## Question: why does flattening a ripple cost more depth than its amplitude?

I am thinning the silicon film of a silicon-on-insulator wafer with a scanned plasma spot. The film thickness has a waviness with a period of 30 mm and an amplitude of 5 nm about a mean of 100 nm. I control how long the spot stays at each place.

I expected to lose the amplitude $a$ on average: leave the troughs alone and bring everything else down to their level. I was told that with a Gaussian spot of standard deviation $s$ the mean loss is at least $a\,e^{k^2s^2/2}$. Where does the exponential come from, and could a cleverer dwell map avoid it?

---

## Answer

The bound is right, and no dwell map avoids it if the ripple has to vanish exactly. The spot blurs the dwell map, so the map needs a larger ripple than the film has. Dwell time cannot be negative, so this larger ripple must ride on an equally large constant. That constant is the mean removed depth.

### Premises and conventions

1. **Film.** The thickness before thinning is $H+a\cos kx$, with $a>0$ and $k=2\pi/\lambda$. Here $a$ is half the crest-to-trough height. The thickness afterwards is to be the constant $H-d$, so the required removal is
$$R(x)=d+a\cos kx .$$
Its average over a full period is $d$, the mean removed depth.

2. **Spot.** A spot centred at the origin removes material at the rate
$$r(x,y)=r_0\,e^{-(x^2+y^2)/(2s^2)} .$$
Its shape and strength do not change with position, time or depth, and successive removals add.

3. **Dwell.** The dwell time per unit area is $\tau(x)\ge 0$. It does not vary along the crests, which run in the $y$ direction. The scan is first taken to cover the whole plane; a finite scan is treated in step 5.

### Step 1: reduce the problem to one dimension

Because $\tau$ does not depend on $y$, the spot can be integrated along $y$:
$$\int_{-\infty}^{\infty} r(x,y)\,dy=\sqrt{2\pi}\,s\,r_0\,e^{-x^2/(2s^2)}=V\,G(x),$$
where
$$V=2\pi s^2r_0,\qquad G(x)=\frac{e^{-x^2/(2s^2)}}{\sqrt{2\pi}\,s},\qquad \int_{-\infty}^{\infty}G\,dx=1 .$$
$V$ is the volume removed per unit time. Define $w(x)=V\tau(x)$, which is a length. The removed depth is then
$$R(x)=\int_{-\infty}^{\infty}G(x-u)\,w(u)\,du,\qquad w\ge 0. \tag{1}$$
A constant $w=d$ removes the depth $d$ everywhere, since $G$ has unit area.

### Step 2: how much the spot weakens a ripple

Put $w(u)=\cos ku$ into the integral (1) and substitute $u=x-v$. Since
$$\cos k(x-v)=\cos kx\cos kv+\sin kx\sin kv$$
and $G$ is even, the sine term integrates to zero. What remains is $J(k)\cos kx$ with
$$J(k)=\int_{-\infty}^{\infty}G(v)\cos kv\,dv .$$
To find $J$, differentiate with respect to $k$ and use $vG(v)=-s^2G'(v)$:
$$J'(k)=-\int vG\sin kv\,dv=s^2\int G'\sin kv\,dv=-s^2k\int G\cos kv\,dv=-s^2k\,J(k).$$
The third equality is an integration by parts, whose boundary terms vanish because $G\to0$ at both ends. With $J(0)=1$ the solution is
$$J(k)=e^{-k^2s^2/2}\equiv q .$$
A dwell ripple of amplitude $b$ therefore produces a removal ripple of amplitude $qb$, with $0<q<1$.

### Step 3: a dwell map that works

To obtain the removal amplitude $a$, the dwell ripple must have amplitude $a/q$. Take
$$w_d(u)=d+\frac{a}{q}\cos ku . \tag{2}$$
By steps 1 and 2 it removes exactly $d+a\cos kx$. Its smallest value, reached at the troughs, is $d-a/q$. The map is therefore admissible if and only if
$$d\ge \frac aq=a\,e^{k^2s^2/2}.$$
This shows that the stated depth suffices. It remains to show that no different map does better.

### Step 4: no other dwell map gives the same removal

Let $w$ be any nonnegative dwell map that produces $R(x)=d+a\cos kx$ on some open interval. It may contain concentrated passes, so read $w(u)\,du$ as a nonnegative measure.

Choose a point $x_0$ in the interval and write $x=x_0+\xi$, $u=x_0+v$. The Gaussian factorises:
$$G(\xi-v)=e^{-\xi^2/(2s^2)}\,e^{\xi v/s^2}\,G(v).$$

The map $w_d$ of equation (2) may be negative somewhere, so add to both maps a constant $C\ge0$ large enough that $w_d+C\ge0$. Both removals grow by the same $C$, and they still agree on the interval. Cancelling the common factor $e^{-\xi^2/(2s^2)}$ gives
$$\int e^{\xi v/s^2}G(v)\,[w(x_0+v)+C]\,dv=\int e^{\xi v/s^2}G(v)\,[w_d(x_0+v)+C]\,dv$$
for all $\xi$ in an open interval around zero.

Each side is the two-sided Laplace transform of a nonnegative measure. Both measures are finite, because at $\xi=0$ each integral equals the finite depth $R(x_0)+C$. The uniqueness theorem for Laplace transforms says that two such measures are equal if their transforms are finite and agree on an open interval around zero. Since $G(v)>0$ everywhere, it can be divided out, and
$$w=w_d .$$

So every admissible map that cancels the ripple is the map (2). If $d<a/q$, this map is negative around each trough, which contradicts $w\ge0$. Hence

$$\boxed{\,d_{\min}=a\,e^{k^2s^2/2}=a\,e^{2\pi^2s^2/\lambda^2}\,}$$

The minimum is attained by
$$w(u)=d_{\min}(1+\cos ku),$$
which is zero at the trough lines and $2d_{\min}$ at the crest lines.

**Why your estimate fails.** At the minimum, the dwell density is zero on a trough line, yet the depth removed there is $d_{\min}-a>0$. This material is taken by the flanks of the spot while it works on either side. Your estimate $d=a$ assumes that a trough can be left untouched, which the formula returns in the limit $s/\lambda\to0$.

### Step 5: a finite scan

Step 4 has a second consequence. The map (2) continues over the whole line, so a scan of finite extent cannot cancel the ripple exactly, even on a small part of the wafer. The error can be bounded.

Let the scan cover a rectangle that extends at least a distance $L$ beyond the wafer on all four sides, and use the minimum map inside it. The omitted dwell lies in four half-planes, each at least $L$ away from any point of the wafer. In each of them $w\le2d_{\min}$, and the fraction of the spot's volume rate that reaches across a distance $L$ is $\tfrac12\operatorname{erfc}\!\big(L/(\sqrt2\,s)\big)$. The missing depth is therefore at most
$$\delta=4\,d_{\min}\operatorname{erfc}\!\left(\frac{L}{\sqrt2\,s}\right). \tag{3}$$
It tends to zero as $L$ grows, so the boxed value is the limit for wide scans.

### Step 6: what the word "exactly" costs

Suppose you ask for less: the component of the removal at wavenumber $k$ must have amplitude $a$, but higher harmonics may be left in the film. Let $w$ have period $\lambda$ and mean $d$. By step 2 the spot multiplies the component at $k$ by $q$, so
$$a=q\,\frac{2}{\lambda}\int_0^\lambda w(u)\cos ku\,du\le q\,\frac2\lambda\int_0^\lambda w(u)\,du=2qd .$$
The inequality uses $w\ge0$ and $\cos ku\le1$. The weaker demand therefore needs
$$d\ge\frac{a}{2q}=\frac{d_{\min}}{2}.$$

Equality holds for narrow passes along the crest lines alone, $w(u)=d\lambda\sum_n\delta(u-n\lambda)$. Every harmonic of this comb has amplitude $2d$. Step 2, applied to wavenumber $mk$, multiplies it by $q^{m^2}$, so
$$R(x)=d\Big[1+2\sum_{m=1}^{\infty}q^{m^2}\cos mkx\Big]. \tag{4}$$
With $2qd=a$ the ripple at $k$ disappears, but a ripple of amplitude $2dq^4=aq^3$ appears at $2k$. A cleverer map can thus halve the sacrificial depth, at the price of a new and shorter ripple. The exponential stays in both cases.

### Numerical illustration: your wafer

Take your values $\lambda=$ 30 mm, $a=$ 5 nm and $H=$ 100 nm. For the plasma spot I assume a model with $s=$ 5 mm and an assumed peak removal rate $r_0=$ 20 nm/s. The full width of this spot at half maximum is $2\sqrt{2\ln2}\,s=$ 11.8 mm. The results below belong to this model spot.

**Depth.** The spot enters through $ks=2\pi s/\lambda=$ 1.05. The removal ripple is the fraction $q=$ 0.578 of the dwell ripple, and
$$d_{\min}=a\,e^{k^2s^2/2}$$
comes to 8.65 nm. The thickest uniform film you can reach is therefore 91.3 nm, whereas the estimate $d=a$ promised 95 nm.

**Dwell.** The volume rate is $V=2\pi s^2r_0$, and $\tau=w/V$ gives the dwell map. The last column is the removal $d_{\min}+a\cos kx$.

| Place | Dwell time per area (s/cm²) | Removed depth (nm) |
|---|---|---|
| Crest line | 0.551 | 13.7 |
| Average over a period | 0.275 | 8.65 |
| Trough line | 0 | 3.65 |

The difference between the first and last depths is $2a$, the full height of the ripple, so the film comes out flat.

**Overrun.** If the scan extends $L=$ 20 mm beyond the wafer on every side, equation (3) limits the missing depth to 0.0022 nm.

**Spot size for a fixed budget.** If you can spare a mean depth $D\ge a$, solving $D\ge a\,e^{k^2s^2/2}$ for $s$ gives
$$s\le\frac{\lambda}{2\pi}\sqrt{2\ln\frac Da}.$$
For $D=$ 12 nm the standard deviation may be at most 6.32 mm.

How quickly does a wider spot raise the sacrificial depth, and how much of it can a cleverer map save? The plot shows the mean removed depth against $s$ for $\lambda=$ 30 mm and $a=$ 5 nm, both for a uniform film and for the crest passes of step 6, which cancel only the ripple at $k$. The depth for a uniform film starts at your estimate $d=a$, rises ever more steeply and crosses the budget $D=$ 12 nm at $s=$ 6.32 mm, while the crest passes halve the depth at every $s$ but keep the same growth.

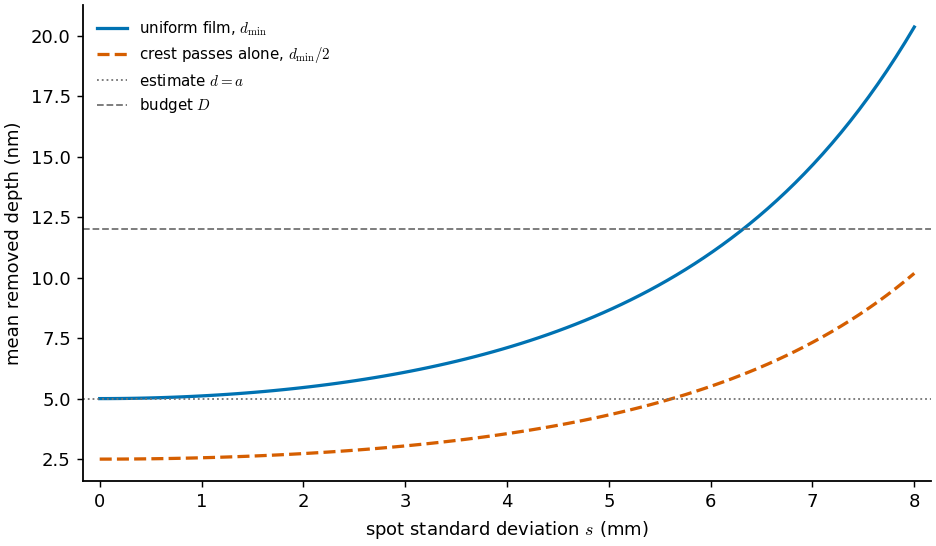

**Crest passes alone.** With the comb of step 6 the mean loss falls to 4.33 nm, but a ripple of amplitude 0.965 nm and period 15 mm remains. If that is not acceptable and the film must be uniform, the mean sacrificial depth for this spot is 8.65 nm.